# In-plane stress anisotropy of a coherent (110) layer

A cubic layer strained equally in all directions of the (110) plane carries different stresses along $[001]$ and $[1\bar10]$, unless it is elastically isotropic. The first attempt below takes these two stresses as equal and is **wrong**.

## Premises and conventions

The layer is homogeneous, laterally unbounded, cubic and linearly elastic. It lies on a rigid cubic substrate of the same orientation, the interface is coherent, and the top surface is flat and free of traction. Tension is positive, strain is measured from the relaxed layer, and shear strains are tensor components.

The stiffnesses $C_{11}$, $C_{12}$, $C_{44}$ refer to the cube axes $x,y,z$. We abbreviate

$$K=C_{11}+2C_{12},\qquad D=C_{11}+C_{12}+2C_{44},\qquad \Delta=2C_{44}+C_{12}-C_{11}.$$

The crystal is stable: $K>0$, $C_{11}-C_{12}>0$ and $C_{44}>0$. Since $3(C_{11}+C_{12})=2(C_{11}+2C_{12})+(C_{11}-C_{12})$, it follows that $D>0$.

In the cube axes Hooke's law reads, with no sum over $i$,

$$\sigma_{ij}=C_{12}\,(\mathrm{tr}\,\varepsilon)\,\delta_{ij}+2C_{44}\,\varepsilon_{ij}-\Delta\,\delta_{ij}\,\varepsilon_{ii}.$$

The first two terms keep their form under any rotation, whereas the last is tied to the cube axes. Elastic isotropy therefore means $\Delta=0$.

The layer axes are 1 along $[001]$, 2 along $[1\bar10]$ and 3 along the normal $[110]$. A single index marks a normal component in these axes. With relaxed lattice parameters $a_s$ for the substrate and $a_l$ for the layer, the boundary conditions are

$$\varepsilon_1=\varepsilon_2=e=\frac{a_s-a_l}{a_l},\qquad \sigma_3=0, \tag{1}$$

together with $\varepsilon_{12}=0$ and $\sigma_{13}=\sigma_{23}=0$. Each layer axis is normal to a mirror plane of the cubic stiffness tensor, so each shear stress is proportional to its own shear strain. All shear components in the layer axes thus vanish.

Rotating the strain into the cube axes gives

$$\varepsilon_{zz}=\varepsilon_1,\qquad \varepsilon_{xx}=\varepsilon_{yy}=\tfrac12(\varepsilon_2+\varepsilon_3),\qquad \varepsilon_{xy}=\tfrac12(\varepsilon_3-\varepsilon_2).$$

The stresses rotate back as $\sigma_1=\sigma_{zz}$, $\sigma_2=\sigma_{xx}-\sigma_{xy}$ and $\sigma_3=\sigma_{xx}+\sigma_{xy}$. Hooke's law becomes three equations:

$$\sigma_1=C_{11}\varepsilon_1+C_{12}(\varepsilon_2+\varepsilon_3), \tag{2a}$$

$$\sigma_2+\sigma_3=2C_{12}\varepsilon_1+(C_{11}+C_{12})(\varepsilon_2+\varepsilon_3), \tag{2b}$$

$$\sigma_2-\sigma_3=2C_{44}(\varepsilon_2-\varepsilon_3). \tag{2c}$$

## The wrong attempt

**This derivation is wrong, and its results carry the label w.**

The strain is the same along both in-plane axes, so the attempt takes the stress to be the same as well:

$$\sigma_1=\sigma_2=\sigma^{\mathrm w}. \tag{W1}$$

Two unknowns remain, $\sigma^{\mathrm w}$ and $\varepsilon_3^{\mathrm w}$. With conditions (1), equations (2a) and (2b) supply two relations for them:

$$\sigma^{\mathrm w}=C_{11}e+C_{12}(e+\varepsilon_3^{\mathrm w}),\qquad \sigma^{\mathrm w}=2C_{12}e+(C_{11}+C_{12})(e+\varepsilon_3^{\mathrm w}). \tag{W2}$$

Subtraction gives $C_{11}(e+\varepsilon_3^{\mathrm w})=(C_{11}-2C_{12})e$, and hence the wrong answer

$$\varepsilon_3^{\mathrm w}=-\frac{2C_{12}}{C_{11}}\,e,\qquad \sigma^{\mathrm w}=\frac{K(C_{11}-C_{12})}{C_{11}}\,e. \tag{W3}$$

## The symptom

The answer (W3) contains no $C_{44}$. Yet its own strains shear the cubic cell by $\varepsilon_{xy}=-Ke/(2C_{11})$, and $C_{44}$ is the stiffness that resists this shear.

The decisive check is to put the strains $(e,e,\varepsilon_3^{\mathrm w})$ back into Hooke's law, including the unused equation (2c). Equation (2b) gives $\sigma_2+\sigma_3=K(C_{11}-C_{12})e/C_{11}$, and (2c) gives $\sigma_2-\sigma_3=2C_{44}Ke/C_{11}$. Half their difference is

$$\sigma_3=-\frac{K\Delta}{2C_{11}}\,e. \tag{3}$$

For $e\neq0$ and $\Delta\neq0$, **the free surface carries a normal stress**, in contradiction with (1).

Keeping the stresses $(\sigma^{\mathrm w},\sigma^{\mathrm w},0)$ and solving (2a)–(2c) for the strains moves the contradiction to the interface:

$$\varepsilon_1=e,\qquad \varepsilon_2=\left(1-\frac{K\Delta}{4C_{11}C_{44}}\right)e. \tag{4}$$

The layer then fits the substrate along $[001]$ and fails to fit it along $[1\bar10]$.

## The faulty line

The fault is (W1). The three normal stresses and three normal strains are already fixed by the three conditions (1) and the three equations (2a)–(2c). Line (W1) adds a seventh equation for six unknowns, and the attempt hides the conflict by dropping (2c).

Symmetry shows when (W1) is justified. Under a rotation by $\theta$ about the layer normal, the pair $(\sigma_1-\sigma_2,\;2\sigma_{12})$ turns through $2\theta$. If the rotation preserves the stiffness tensor and the boundary conditions, it preserves the stress, because the solution for a stable crystal is unique. The pair must then vanish unless $2\theta$ is a multiple of $2\pi$.

The fourfold axis of a (001) layer, $\theta=\pi/2$, and the threefold axis of a (111) layer, $\theta=2\pi/3$, therefore enforce equal biaxial stress. The normal of a (110) layer is a twofold axis, $\theta=\pi$, which places no condition on $\sigma_1-\sigma_2$.

## The mended derivation

Keep $\sigma_1$ and $\sigma_2$ independent. With conditions (1), equations (2b) and (2c) are two expressions for $\sigma_2$:

$$2C_{12}e+(C_{11}+C_{12})(e+\varepsilon_3)=2C_{44}(e-\varepsilon_3).$$

Solving for the normal strain gives

$$\varepsilon_3=-\frac{C_{11}+3C_{12}-2C_{44}}{D}\,e=e-2e\,\frac{K}{D}. \tag{5}$$

Inserting (5) into (2a) gives $\sigma_1=Ke\,(1-2C_{12}/D)$, and (2c) gives $\sigma_2$ directly:

$$\sigma_{[001]}=\frac{K(C_{11}-C_{12}+2C_{44})}{D}\,e,\qquad \sigma_{[1\bar10]}=\frac{4KC_{44}}{D}\,e. \tag{6}$$

Their difference is

$$\boxed{\;\sigma_{[1\bar10]}-\sigma_{[001]}=e\,\frac{(2C_{44}+C_{12}-C_{11})(C_{11}+2C_{12})}{C_{11}+C_{12}+2C_{44}}\;} \tag{7}$$

Because $K$ and $D$ are positive, the difference vanishes in a strained layer if and only if $\Delta=0$. Both stresses in (6) have the sign of $e$. For $\Delta>0$ the stress along $[1\bar10]$ is thus the larger in magnitude: more tensile in a stretched layer and more compressive in a compressed one.

Subtracting (W3) from (5) and (6), with $D=2C_{11}+\Delta$, gives the corrections to the attempt:

$$\varepsilon_3-\varepsilon_3^{\mathrm w}=\eta,\qquad \sigma_{[001]}-\sigma^{\mathrm w}=C_{12}\,\eta,\qquad \sigma_{[1\bar10]}-\sigma^{\mathrm w}=(C_{11}+C_{12})\,\eta,\qquad \eta=\frac{K\Delta}{C_{11}D}\,e. \tag{8}$$

All three are proportional to $\Delta$, so a trial with isotropic stiffnesses cannot expose the slip.

## Size of the error for $\mathrm{Ge}_{0.94}\mathrm{Sn}_{0.06}$ on Ge(110)

The compiled stiffnesses of Ge are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (Råsander 2015). We model the alloy as a cubic medium and assume that it has these same stiffnesses. We also assume a misfit linear in the tin fraction, $e=-b\,x_{\mathrm{Sn}}$, with an assumed coefficient $b$ = 0.15. The numbers below belong to this model layer.

At $x_{\mathrm{Sn}}$ = 0.06 the strain is $e$ = −0.90 %, which is compressive. The stiffness combinations are $K$ = 225 GPa, $D$ = 311 GPa and $\Delta$ = 53 GPa. The elastic energy per volume is $u=\tfrac12(\sigma_1+\sigma_2)e$, for which the attempt gives $\sigma^{\mathrm w}e$. The relative error is the wrong value divided by the mended value, minus 1.

| Quantity | Wrong attempt | Mended | Relative error |
|---|---|---|---|
| $\sigma_{[001]}$ (GPa) | −1.27 | −1.40 | -9.2 % |
| $\sigma_{[1\bar10]}$ (GPa) | −1.27 | −1.75 | -27.1 % |
| $\sigma_{[1\bar10]}-\sigma_{[001]}$ (GPa) | 0 | −0.345 | missed entirely |
| $\varepsilon_3$ (%) | 0.670 | 0.402 | 66.5 % |
| $u$ (MJ/m³) | 11.4 | 14.2 | -19.1 % |

The attempt underestimates the magnitude of both stresses and overestimates the expansion along the normal. The stress difference that it misses is 21.9 % of the mean in-plane stress. This fraction and the relative errors are independent of $b$, because $e$ cancels from each ratio.

The shear stiffness $C_{44}$ is varied in the plot of the mended stresses (6) and the wrong stress (W3), with $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $e$ = −0.90 % held fixed. The wrong stress is a horizontal line, which both mended curves cross only at the isotropic value $C_{44}=\tfrac12(C_{11}-C_{12})$ = 40.5 GPa. Above this value, where Ge lies with 67 GPa, the layer is more compressed along $[1\bar10]$ than along $[001]$ in terms of stress, and below it the order is reversed.

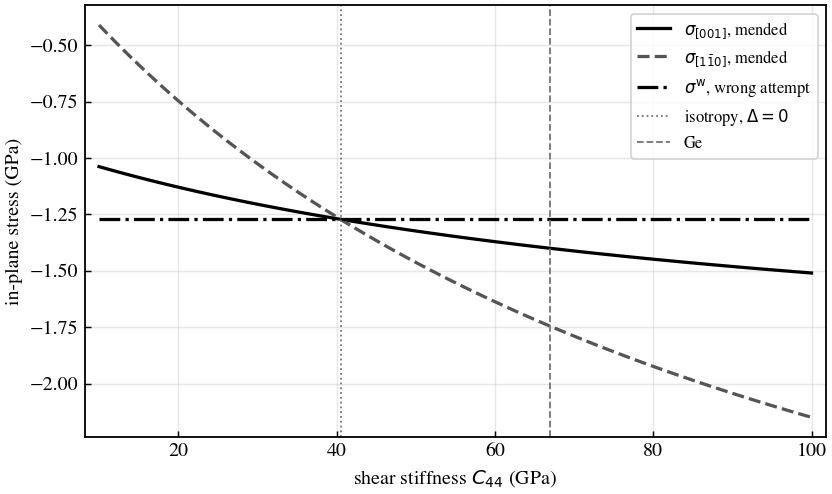

By (3), the attempt's strains would need a tensile stress of 0.416 GPa on the free surface. By (4), its stresses would supply 65.5 % of the strain that coherence requires along $[1\bar10]$.

The slip also corrupts a tin fraction deduced from the lattice-plane spacing along the normal. To first order in strain, that spacing exceeds the substrate's by the fraction $\varepsilon_3-e$. This is $-2e\,K/D$ by (5), or 1.30 % in the model layer, whereas (W3) equates it to $-Ke/C_{11}$. Reading the true spacing with the wrong formula therefore multiplies the deduced misfit by $2C_{11}/D$ = 0.830, and returns a tin fraction of 5.0 % in place of 6.0 %.